QUESTION

Thermal noise of a MOS sampling switch: why does total inversion charge set it?

In my sampling circuit an n-channel transistor connects the input to a capacitor. Once the capacitor has settled, V_DS = 0 and no mean drain current flows, yet the switch is noisy. I have seen its drain current noise written as 4kTμ|Q_I|/L², with Q_I the total inversion charge, and also as 4kT·g_d0, with an extra factor 2/3 in saturation. How does the charge formula come about, how do the other two follow from it, and what does it give for the noise voltage on my capacitor?

ANSWER

Each short piece of channel produces a noise current whose spectral density is proportional to the charge in that piece. With constant mobility, every piece acts on the drain current with the same weight per unit length, so the charges simply add up. The derivation below gives the charge formula first, then its values in strong and weak inversion, and last the noise of the switch.

1. Premises and conventions

The channel has width W and length L. The coordinate x runs from the source (x = 0) to the drain (x = L). The elementary charge is e > 0, and φ_t = kT/e. The magnitude of the inversion charge per unit area is q_i(x), so the total inversion charge has magnitude

|Q_I| = W ∫₀ᴸ q_i dx.

The current I is positive when it enters the drain and leaves at the source. Electrons moving towards the drain therefore contribute positively to I.

Spectral densities are one-sided. For a stationary fluctuation i(t) with zero mean,

S_i(f) = 4 ∫₀^∞ ⟨i(0) i(t)⟩ cos(2πft) dt, and ⟨i²⟩ = ∫₀^∞ S_i(f) df.

The model rests on these premises:

(a) The mobility μ is the same at every point and every bias. The carriers are nondegenerate and at the lattice temperature T, so the Einstein relation D = μkT/e holds, also for velocity fluctuations about the mean drift.

(b) The gradual-channel approximation holds: at fixed gate and body voltages, q_i at a point depends on the surface potential ψ at that point alone, and it decreases as ψ rises.

(c) Frequencies are low enough that charge storage in the channel can be dropped. The current is then the same at every x, fluctuations included.

(d) Thermal motion of the channel carriers is the one noise source. Gate leakage, trapping and contact resistance are left out.

2. The steady current

Electrons drift towards higher potential and diffuse towards lower density. Adding both contributions gives

I = Wμ (q_i ∂ψ/∂x − φ_t ∂q_i/∂x).

Define the channel voltage V by

V = ψ − φ_t ln q_i + constant,

where q_i inside the logarithm is divided by a fixed reference charge. Then ∂V/∂x = ∂ψ/∂x − (φ_t/q_i) ∂q_i/∂x, and the current becomes

I = Wμ q_i ∂V/∂x.   (1)

By premise (b), V increases strictly with ψ. The relation can therefore be inverted, and q_i is a function of V at fixed gate and body voltages. The constant is chosen so that V = 0 at the source; then V = V_DS at the drain.

Integrating (1) along the channel with I independent of x gives

I_D = (μW/L) ∫₀^V_DS q_i(V) dV.   (2)

Let q_0 and q_L be the values of q_i at the source and drain ends. Differentiating (2) with respect to V_DS at fixed gate, source and body voltages gives the output conductance

g_ds = μW q_L/L.

At V_DS = 0 the two ends have equal charge, and the conductance is

g_d0 = μW q_0/L.   (3)

3. The noise of one short slice

Take a slice of length Δx. It is short enough for q_i to be uniform in it, yet long compared with the distance over which a carrier remembers its velocity. It holds N = W q_i Δx/e carriers.

The current averaged along the slice is (e/Δx) times the sum of the carrier velocities. Write each velocity as its mean plus a fluctuation u. The resulting random current is

h = (e/Δx) Σ u.

Changes in carrier density are not part of h, because they enter through q_i in equation (1).

For nondegenerate carriers the fluctuations u of different carriers are independent, so the N autocorrelations add. At frequencies far below the inverse velocity correlation time, the cosine in the definition of S is 1 wherever the autocorrelation contributes. The diffusion coefficient is the time integral of the velocity autocorrelation,

D = ∫₀^∞ ⟨u(0) u(t)⟩ dt.

Hence

S_h = 4N e²D/(Δx)² = 4eD W q_i/Δx.

With eD = μkT this becomes

S_h = 4kT μW q_i/Δx.   (4)

The slice has resistance Δx/(μW q_i), so (4) is 4kT divided by that resistance. This is Nyquist's form, obtained here for a slice that may carry a mean current. Different slices contain different carriers and are longer than the velocity memory, so their noise currents are uncorrelated.

4. From the slices to the drain

Add the random current h(x,t) to equation (1), and let the channel voltage fluctuate by δV(x,t) around its steady profile:

I_D + δI = Wμ q_i(V + δV) ∂(V + δV)/∂x + h.

Subtract the steady equation and keep terms of first order:

δI = Wμ [(dq_i/dV) δV ∂V/∂x + q_i ∂δV/∂x] + h.

Since (dq_i/dV) ∂V/∂x = ∂q_i/∂x, the bracket is the derivative of a product:

δI = Wμ ∂(q_i δV)/∂x + h.   (5)

Now integrate from source to drain. By premise (c), δI does not depend on x. The source voltage is held fixed, so δV(0) = 0. Let the drain voltage fluctuate by v, so δV(L) = v. Then

L δI = Wμ q_L v + ∫₀ᴸ h dx.

Dividing by L gives

δI = g_ds v + i_n, with i_n = (1/L) ∫₀ᴸ h dx.   (6)

The transistor thus acts for small signals as a conductance g_ds in parallel with a noise current source i_n. With the drain voltage held fixed as well, v = 0 and the drain current fluctuation is i_n itself.

For slices numbered j, i_n = (1/L) Σ h_j Δx_j. The h_j are uncorrelated, so their spectral densities add with the squared weights:

S_id = (1/L²) Σ (Δx_j)² · 4kT μW q_i,j/Δx_j = (4kTμ/L²) Σ W q_i,j Δx_j.

As the slices become short on the scale over which q_i varies, the sum becomes |Q_I|:

S_id = 4kT μ |Q_I|/L².   (7)

No particular form of q_i(V) was used. Within the premises, (7) therefore holds at any gate and drain bias, in weak as well as strong inversion.

At V_DS = 0, q_i = q_0 along the whole channel and |Q_I| = WL q_0. Equations (7) and (3) then give

S_id = 4kT μW q_0/L = 4kT g_d0.   (8)

The mean current is zero, but the carriers still move thermally, and their charge sets the noise.

5. Strong inversion: from 1 to 2/3

For strong inversion, take the linear charge law

q_i = C_ox (V_GT − αV).

Here C_ox is the oxide capacitance per unit area and V_GT = V_GS − V_T, with V_T the threshold voltage at the given source-body voltage. The constant α ≥ 1 describes the linearised response of the depletion charge. The charge at the drain end reaches zero at V_DSsat = V_GT/α. Define

η = q_L/q_0 = 1 − V_DS/V_DSsat.

It falls from 1 at V_DS = 0 to 0 at the onset of saturation.

To find the charge profile, use dV = −dq_i/(αC_ox) in (1) and integrate from the source to x:

I_D x = Wμ (q_0² − q_i²)/(2αC_ox).

At x = L the same equation reads I_D L = Wμ (q_0² − q_L²)/(2αC_ox). For V_DS > 0, dividing one by the other gives

x/L = (q_0² − q_i²)/(q_0² − q_L²),

and therefore

q_i = q_0 √[1 − (1 − η²) x/L].

With s = x/L, the total charge is

|Q_I| = WL q_0 ∫₀¹ √[1 − (1 − η²)s] ds
= (2/3) WL q_0 (1 − η³)/(1 − η²)
= (2/3) WL q_0 (1 + η + η²)/(1 + η).

The last step cancels the common factor 1 − η. Inserting this charge in (7) and using (3) gives

S_id = γ · 4kT g_d0, with γ = (2/3)(1 + η + η²)/(1 + η).   (9)

At V_DS = 0, η = 1 and γ = 1, in agreement with (8). At the onset of saturation, η = 0 and γ = 2/3. Between these points,

dγ/dη = (2/3) η(2 + η)/(1 + η)²,

which is positive for η > 0. Since η falls as V_DS rises, the noise falls steadily from 4kT g_d0 to (2/3)·4kT g_d0. If the inverted channel keeps its length L and zero charge at its drain end beyond V_DSsat, γ stays at 2/3 throughout saturation.

The conductance in these expressions is g_d0, taken at V_DS = 0 with the same gate, source and body voltages. The output conductance at the actual bias is g_ds = η g_d0. It vanishes in saturation, whereas S_id does not, so replacing g_d0 by g_ds would give a wrong result there.

The drain current noise S_id and the output conductance g_ds, each divided by its value at V_DS = 0, are plotted against V_DS/V_DSsat for the linear charge law, with the gate, source and body voltages and the channel length held fixed. The conductance falls linearly to zero at the onset of saturation, while the noise falls only to 2/3 of its initial value and stays there.

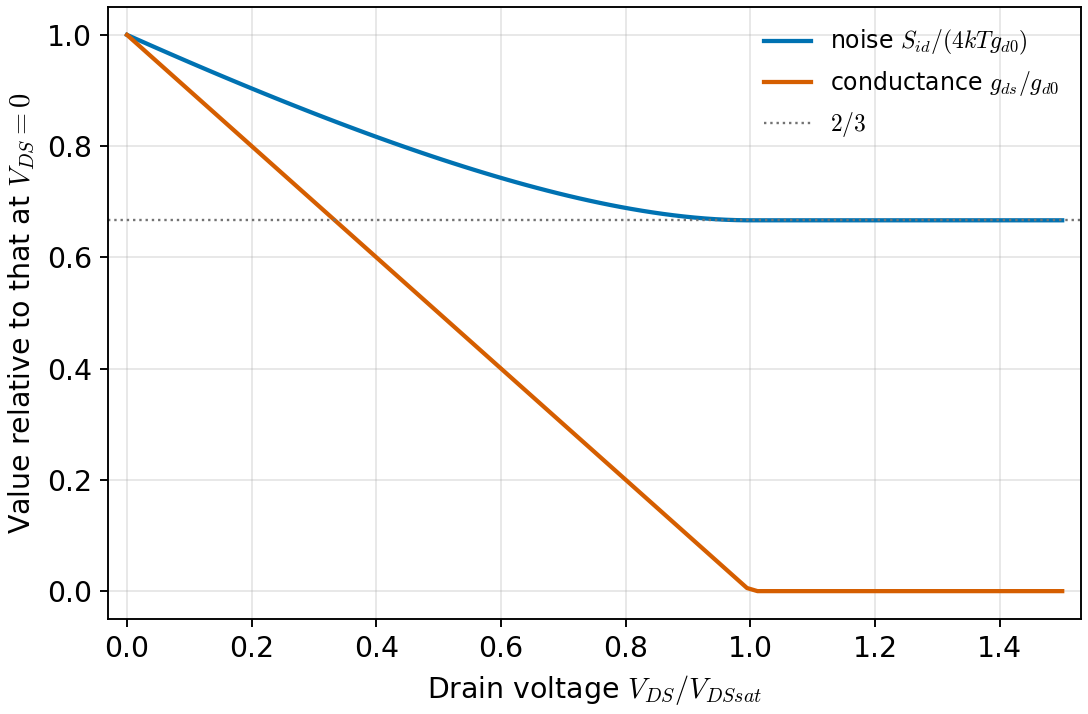

6. Weak inversion: a check on the charge formula

In the weak-inversion limit, the inversion charge is too small to affect ψ, and ψ is uniform along the channel. The definition of V then gives

q_i = q_0 exp(−V/φ_t).

The current is pure diffusion, so q_i varies linearly with x. Hence

|Q_I| = WL (q_0 + q_L)/2 and I_D = μWφ_t (q_0 − q_L)/L.

Equation (7) becomes

S_id = 2kT μW (q_0 + q_L)/L = 2e I_D coth[V_DS/(2φ_t)].

For V_DS ≫ φ_t this tends to 2e I_D, the shot-noise formula. For V_DS → 0 it tends to 4kT g_d0. The charge formula thus contains both limits. Relative to 4kT g_d0, the weak-inversion noise falls from 1 to 1/2, so the factor 2/3 belongs to the linear charge law of section 5.

7. The switch and its capacitor

Let an ideal voltage source hold the input side of the switch, and connect the drain side to a capacitor C_s. The gate and body voltages are constant while the switch is on. After settling, V_DS = 0 on average, so g_ds = g_d0.

A current entering the drain discharges the capacitor. Equation (6) therefore gives

C_s dv/dt = −g_d0 v − i_n.

At frequency f, the squared magnitude of the response yields

S_v(f) = S_id/[g_d0² + (2πf C_s)²].

Treat S_id as independent of frequency over the whole integral. With the substitution y = 2πf C_s/g_d0,

⟨v²⟩ = [S_id/(2π g_d0 C_s)] ∫₀^∞ dy/(1 + y²) = S_id/(4 g_d0 C_s).

Inserting (8) gives

⟨v²⟩ = kT/C_s.   (10)

The conductance cancels: a larger channel charge raises the noise current and widens the bandwidth, but it also lowers the resistance through which the noise acts.

8. Numerical illustration

Consider a model switch at T = 300 K with W = 5000 nm, L = 500 nm and C_s = 1 pF. The assumed transistor parameters are μ = 300 cm²/(V·s), C_ox = 0.005 F/m² and V_GT = 0.8 V. The switch is on, the capacitor has settled, and V_DS = 0.

The charge per unit area is q_0 = C_ox V_GT = 0.00400 C/m². The total inversion charge is

|Q_I| = WL q_0 = 1.00 × 10⁻¹⁴ C.

The charge formula (7) gives the drain current noise

S_id = 4kT μ|Q_I|/L² = 1.99 × 10⁻²³ A²/Hz.

From (3), the on-conductance is g_d0 = 0.00120 S, or a resistance of 833 Ω. Computing 4kT g_d0 from it gives 1.99 × 10⁻²³ A²/Hz, the same noise.

With the capacitor attached, the noise voltage has a corner frequency g_d0/(2πC_s) = 1.91 × 10⁸ Hz. Integrated over all frequencies, its root-mean-square value is

√(kT/C_s) = 0.0644 mV.